\section*{Isotope law for electron-stimulated desorption: H and D on Si(100)}

\subsection*{Premises}

\begin{itemize}
\item An electron lifts an adsorbed atom of mass $M$ to a repulsive potential $V(z)$. The coordinate $z$ points outward, with $z=0$ at the moment of excitation.
\item The atom starts at rest and moves classically along $z$. The substrate is rigid.
\item Quenching occurs at the rate $\Gamma(z)$ for $0<z<L$ and is absent beyond $L$. Each quench returns the atom to the surface.
\item $V$, $\Gamma$, $L$ and the starting point are the same for both isotopes. $V$ falls steadily, with a nonzero force at $z=0$, and $\Gamma$ is bounded.
\item The excitation rate per adsorbed atom, $W$, is the same for both isotopes.
\end{itemize}

\subsection*{Result}

Energy conservation gives the speed $v$. The probability $S$ of remaining excited decays along the path:
\begin{equation}
v(z)=\sqrt{\frac{2[V(0)-V(z)]}{M}},\qquad
\frac{dS}{dz}=-\frac{\Gamma(z)}{v(z)}\,S,\qquad S(0)=1 .
\end{equation}
Integration to $L$ gives the escape probability $P=S(L)$:
\begin{equation}
P=e^{-c\sqrt{M}},\qquad
c=\frac{1}{\sqrt2}\int_0^L\frac{\Gamma(z)\,dz}{\sqrt{V(0)-V(z)}} .
\label{eq:escape}
\end{equation}
Near $z=0$ the integrand grows no faster than $z^{-1/2}$, so $c$ is finite. It contains no mass. Hence
\begin{equation}
P_{\rm D}=P_{\rm H}^{\,r},\qquad r=\sqrt{M_{\rm D}/M_{\rm H}} .
\label{eq:law}
\end{equation}
The desorption rate per adsorbed atom is $k=WP$. With equal $W$, the isotope ratio is
\begin{equation}
R=\frac{k_{\rm H}}{k_{\rm D}}=\frac{P_{\rm H}}{P_{\rm D}}
=e^{c(\sqrt{M_{\rm D}}-\sqrt{M_{\rm H}})}>1 .
\label{eq:ratio}
\end{equation}

A change that multiplies $c$ by $\kappa$ at fixed masses therefore gives
\begin{equation}
P_{\rm H}\to P_{\rm H}^{\kappa},\qquad
P_{\rm D}\to P_{\rm D}^{\kappa},\qquad
R\to R^{\kappa}.
\label{eq:kappa}
\end{equation}

\subsection*{Reference model}

Take, for $0<z<L$,
\begin{equation}
V=V_0e^{-z/a},\qquad \Gamma=\frac{1}{\tau}e^{-z/a},
\end{equation}
with $V$ keeping this form beyond $L$. The substitution $u=e^{-z/a}$ turns the integral in \eqref{eq:escape} into one over $(1-u)^{-1/2}$:
\begin{equation}
c=\frac{a}{\tau\sqrt{2V_0}}\int_{e^{-L/a}}^{1}\frac{du}{\sqrt{1-u}}
=\frac{a}{\tau}\sqrt{\frac{2}{V_0}}\,\sqrt{1-e^{-L/a}} .
\label{eq:c}
\end{equation}

Assumed parameters: $V_0=$ 2 eV, $a=$ 0.5 \AA, $L=$ 0.8 \AA, $\tau=$ 1 fs. Given masses: $M_{\rm H}=$ 1.008 amu, $M_{\rm D}=$ 2.014 amu. All probabilities below belong to this model of H and D on Si(100).

For H, $c\sqrt{M_{\rm H}}=$ 4.57, so 10.4 of a thousand excitations end in escape.

\subsection*{Question}

How do the escape probabilities and the ratio $R$ respond when one condition is changed and all others are held?
\begin{enumerate}
\item H is replaced by D.
\item The electron current is doubled at fixed electron energy.
\item The quenching rate is multiplied by 1.5 at every $z$.
\item The height $V_0$ is multiplied by 1.5.
\item The rigid substrate is replaced by one Si atom that is free to recoil.
\end{enumerate}
Changes 2 to 5 each start from the reference model.

\subsection*{1. H replaced by D}

\textit{Reasoning.} Both isotopes gain the same kinetic energy at each $z$. D is slower, spends longer in the quenching region and escapes less often. The mass nearly doubles, so the exponent $r$ lies close to $\sqrt2$.

\textit{Calculation.} Equation \eqref{eq:law} with $r=$ 1.414 gives 1.57 escapes per thousand excitations. The isotope ratio is $R=$ 6.61.

\subsection*{2. Electron current doubled}

\textit{Reasoning.} Let each excitation be caused by a single electron, so that $W$ is proportional to the current, and let $V$ and $\Gamma$ be independent of the current. More atoms are excited, but the fate of each excited atom is unchanged.

\textit{Calculation.} $W\to2W$ and $\kappa=1$. Both desorption rates double. $P_{\rm H}$, $P_{\rm D}$ and $R$ keep their values.

\subsection*{3. Faster quenching}

\textit{Reasoning.} The path and the speed are unchanged, while the quenching probability per unit time rises. Both isotopes escape less often. D, with its longer transit, loses the larger factor, so $R$ rises.

\textit{Calculation.} $c$ is proportional to $\Gamma$, hence $\kappa=$ 1.5. From \eqref{eq:kappa}, $P_{\rm H}$ falls by a factor of 9.80 and $P_{\rm D}$ by a factor of 25.2. The ratio rises to $R=$ 17.0.

\subsection*{4. Higher repulsive potential}

\textit{Reasoning.} The energy gained up to each $z$ scales with $V_0$, so the speed there scales with $\sqrt{V_0}$. Transit is shorter and both isotopes escape more often. D had the larger exponent to lose and gains the larger factor, so $R$ falls.

\textit{Calculation.} Equation \eqref{eq:c} gives $\kappa=1/\sqrt{f}$ for a height factor $f$, here $\kappa=$ 0.816. $P_{\rm H}$ rises by a factor of 2.31 and $P_{\rm D}$ by a factor of 3.27. The ratio falls to $R=$ 4.67.

\subsection*{5. Recoiling Si atom}

\textit{Reasoning.} Let $V$ and $\Gamma$ depend on the separation of the two atoms, which start at rest. The Si atom, of mass $m=$ 28.085 amu, now moves away as well. The separation grows faster, so both isotopes escape more often. Relative motion carries the reduced mass
\begin{equation}
\mu=\frac{M}{1+M/m}.
\end{equation}
To first order in $M/m$, the exponent $c\sqrt M$ shrinks by the fraction $M/2m$: 1.79 \% for H and 3.59 \% for D. The larger exponent shrinks by the larger fraction, so the difference of the exponents, which is $\ln R$, also shrinks.

\textit{Calculation.} With $c$ unchanged and $M$ replaced by $\mu$,
\begin{equation}
P\to P^{1/\sqrt{1+M/m}},\qquad
r\to r'=r\sqrt{\frac{m+M_{\rm H}}{m+M_{\rm D}}} .
\end{equation}
$P_{\rm H}$ rises by a factor of 1.08 and $P_{\rm D}$ by a factor of 1.25. The ratio falls to $R=$ 5.74, and the exponent of the isotope law falls to $r'=$ 1.390.

\subsection*{Summary}

Escapes per thousand excitations, and isotope ratio:

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & H & D & $R$ \\
\hline
Reference & 10.4 & 1.57 & 6.61 \\
Current doubled & 10.4 & 1.57 & 6.61 \\
Faster quenching & 1.06 & 0.0625 & 17.0 \\
Higher potential & 24.0 & 5.15 & 4.67 \\
Recoiling Si atom & 11.3 & 1.96 & 5.74 \\
\hline
\end{tabular}
\end{center}

The quotient of logarithms separates two kinds of change:
\begin{equation}
\frac{\ln P_{\rm D}}{\ln P_{\rm H}}=r .
\end{equation}
Changes 3 and 4 alter $c$, so they move $R$ and leave this quotient fixed. Change 5 alters the effective masses, so it moves both. Change 2 moves neither.

The escape probability $P$ of H and D is plotted on a logarithmic scale against the factor $\kappa$ that multiplies $c$, with the masses held fixed and the substrate rigid; $\kappa=1$ is the reference model with $V_0=$ 2 eV, $a=$ 0.5 \AA, $L=$ 0.8 \AA{} and $\tau=$ 1 fs. Both lines start from $P=1$ and the one for D falls more steeply, so their vertical separation, which is the ratio $R$, widens from the higher potential at $\kappa=$ 0.816 to the faster quenching at $\kappa=$ 1.5.

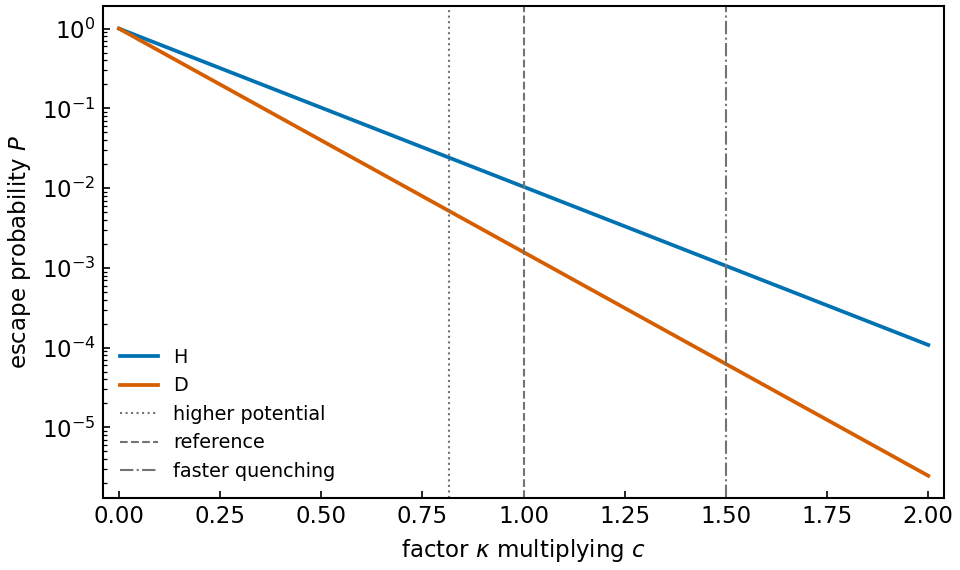

